# Deposited energy per atom in an As⁺ cascade

## Wrong attempt: volume taken proportional to range

**Lecturer:** The attempt on the board is wrong. Read it through to its result, premises first, and then we'll find the line that breaks it.

**Student:** An As⁺ ion of energy $E$ slows down in silicon, which I treat as an unbounded, random medium of atomic density $N$. Electronic loss and binding energies are set to zero. The ion transfers energy $T$ in elastic collisions with the cross-section

$$d\sigma=C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le\gamma E,\qquad 0<m<1,$$

where $C$ and $m$ are constants and $\gamma=4M_1M_2/(M_1+M_2)^2$ for ion mass $M_1$ and target mass $M_2$. Silicon recoils obey the same law with the same $m$, their own constant $C'$ and $\gamma=1$.

The stopping cross-section and the ion's path length, which I call its range, are

$$S(E)=\int_0^{\gamma E}T\,d\sigma=\frac{C\gamma^{1-m}}{1-m}E^{1-2m},$$

$$R=\int_0^E\frac{dE'}{N S(E')}=\frac{B\,E^{2m}}{N},\qquad B=\frac{1-m}{2m\,C\gamma^{1-m}}.$$

All cascade dimensions scale like $R$. So I write the cascade volume as $V=AR$ with a constant area $A$, and the mean deposited energy per atom becomes

$$\theta_{\text{wrong}}=\frac{E}{NV}=\frac{E}{NAR}=\frac{E^{1-2m}}{AB}.$$

The density cancels. For $m<1/2$ the energy per atom rises with ion energy.

**Lecturer:** Put numbers in.

**Student:** I assume $m=1/3$ and a density of 5 × 10²² $\mathrm{cm^{-3}}$. At 5 keV I assume an ellipsoidal cascade with half-axes of 4 nm along the beam and 3 nm across it, and I assign the whole ion energy to that ellipsoid. This gives 0.663 eV per atom and fixes $A$. At 50 keV my formula then gives 1.43 eV per atom.

I call a cascade a spike if its mean energy per atom reaches an assumed threshold $\theta_c$ of 0.3 eV. My conclusion is that the whole interval from 5 to 50 keV lies in the spike regime, and that target density has no influence.

## The symptom

**Lecturer:** You said that all dimensions scale like $R$. Apply that to your ellipsoid.

**Student:** Between 5 and 50 keV, $R$ grows by a factor of 4.64. The half-axes become 18.6 nm and 13.9 nm.

**Lecturer:** What volume do they enclose?

**Student:** With $V=\tfrac{4\pi}{3}ab^2$, where $a$ is the half-axis along the beam and $b$ the one across it, I get 1.51 × 10⁴ nm³.

**Lecturer:** Your energy per atom used $V=AR$, which is 700 nm³ at that energy. The same cascade has been given two different volumes.

## The faulty line

**Student:** Then perhaps the half-axes are at fault. The ion leaves a track. If it goes further, the tube gets longer. Why should it get wider?

**Lecturer:** The width comes from deflections and from recoils that travel sideways. Write the transfer as a fraction $t=T/E$:

$$d\sigma=C\,E^{-2m}\,t^{-1-m}\,dt,\qquad 0<t\le\gamma.$$

The relative weights of the fractions $t$ don't depend on $E$. In an elastic collision the deflection angles depend on $t$ and on the masses, so they don't introduce another energy scale. What remains is the prefactor, which sets the unit of length $E^{2m}/(NC)$.

**Student:** That covers the ion. The recoils have their own constant.

**Lecturer:** A recoil starts with energy $tE$, so its range is proportional to $(tE)^{2m}/(NC')$. Divide by the ion's range: $E$ and $N$ both cancel, and a function of $t$ is left. The sideways recoils therefore lengthen in the same proportion as the track. The later generations repeat the argument.

**Student:** So the tube widens as it lengthens, and the faulty line is $V=AR$.

**Lecturer:** Yes. The area you held constant scales as $R^2$.

## The mended derivation

**Student:** Then I replace that line by

$$V=\kappa R^3,$$

with a shape factor $\kappa$ that is independent of $E$ and $N$. The number of atoms in the cascade is

$$NV=N\kappa\left(\frac{B E^{2m}}{N}\right)^3=\frac{\kappa B^3E^{6m}}{N^2},$$

and the mean deposited energy per atom is

$$\boxed{\theta=\frac{E}{NV}=\frac{N^2E^{1-6m}}{\kappa B^3}}$$

**Lecturer:** Read off the energy dependence.

**Student:** For $m>1/6$ the energy per atom falls as the ion energy rises. At $m=1/6$ it is constant, and below that it rises. But I work with silicon alone. $N$ is fixed, so the factor $N^2$ does nothing for me. Couldn't I keep my old formula and adjust $A$?

**Lecturer:** You can adjust $A$ at one energy, and you did so at $E_0$, your lower energy. Away from it the ratio of the two results is

$$\frac{\theta_{\text{wrong}}}{\theta}=\left(\frac{E}{E_0}\right)^{4m}.$$

No constant $A$ removes that dependence. For $1/6<m<1/2$ even the trends are opposite.

**Student:** And if I did change the density?

**Lecturer:** Keep $E$, $m$, $C$, $C'$ and the masses fixed and double $N$. Each length halves, the volume falls to one eighth, and the number of atoms in it falls to one quarter. The energy per atom is four times as large. Your old formula predicts no change.

## Size of the error from the lower to the upper energy

**Student:** With the same assumed parameters I get this:

| Ion energy (keV) | Correct $\theta$ (eV per atom) | Wrong $\theta$ (eV per atom) | Wrong/correct |
|---|---|---|---|
| 5 | 0.663 | 0.663 | 1 |
| 10 | 0.332 | 0.836 | 2.52 |
| 20 | 0.166 | 1.05 | 6.35 |
| 50 | 0.0663 | 1.43 | 21.5 |

At 50 keV the slip overstates the energy per atom by a factor of 21.5.

**Lecturer:** Does it change your conclusion about spikes?

**Student:** It does. Setting $\theta=\theta_c$, with $\theta_0$ the value at $E_0$, gives for $m>1/6$

$$E_c=E_0\left(\frac{\theta_0}{\theta_c}\right)^{1/(6m-1)}.$$

That is 11.1 keV here. The model's cascades are spikes up to this energy and not above it. My wrong attempt had put the whole interval in the spike regime.

Up to which ion energy does each formula predict a spike? I plot both energies per atom for $m=1/3$ and a fixed density of 5 × 10²² $\mathrm{cm^{-3}}$, with the two formulas matched at 5 keV. The correct curve falls through the threshold $\theta_c$ at $E_c$, while the wrong one rises and stays above it over the whole interval.

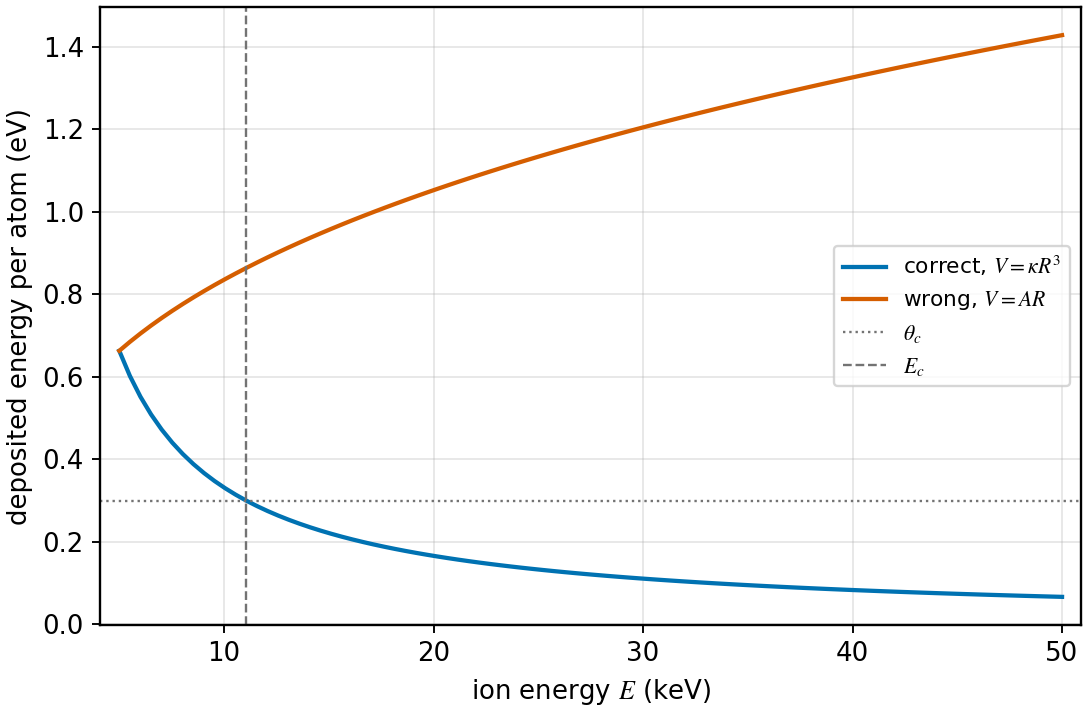

**Lecturer:** And in a denser target?

**Student:** At fixed $E_0$, $\theta_0$ scales as $N^2$, so $E_c$ scales as $N^{2/(6m-1)}$, which is $N^2$ for $m=1/3$. A denser target with the same collision constants keeps the spike regime up to a higher energy. Still, it bothers me that an ion bringing more energy produces a weaker spike.

**Lecturer:** Compare the two growth factors. From 5 to 50 keV the deposited energy grows by a factor of 10, while the number of atoms sharing it grows by a factor of 100. Their quotient is the drop in energy per atom.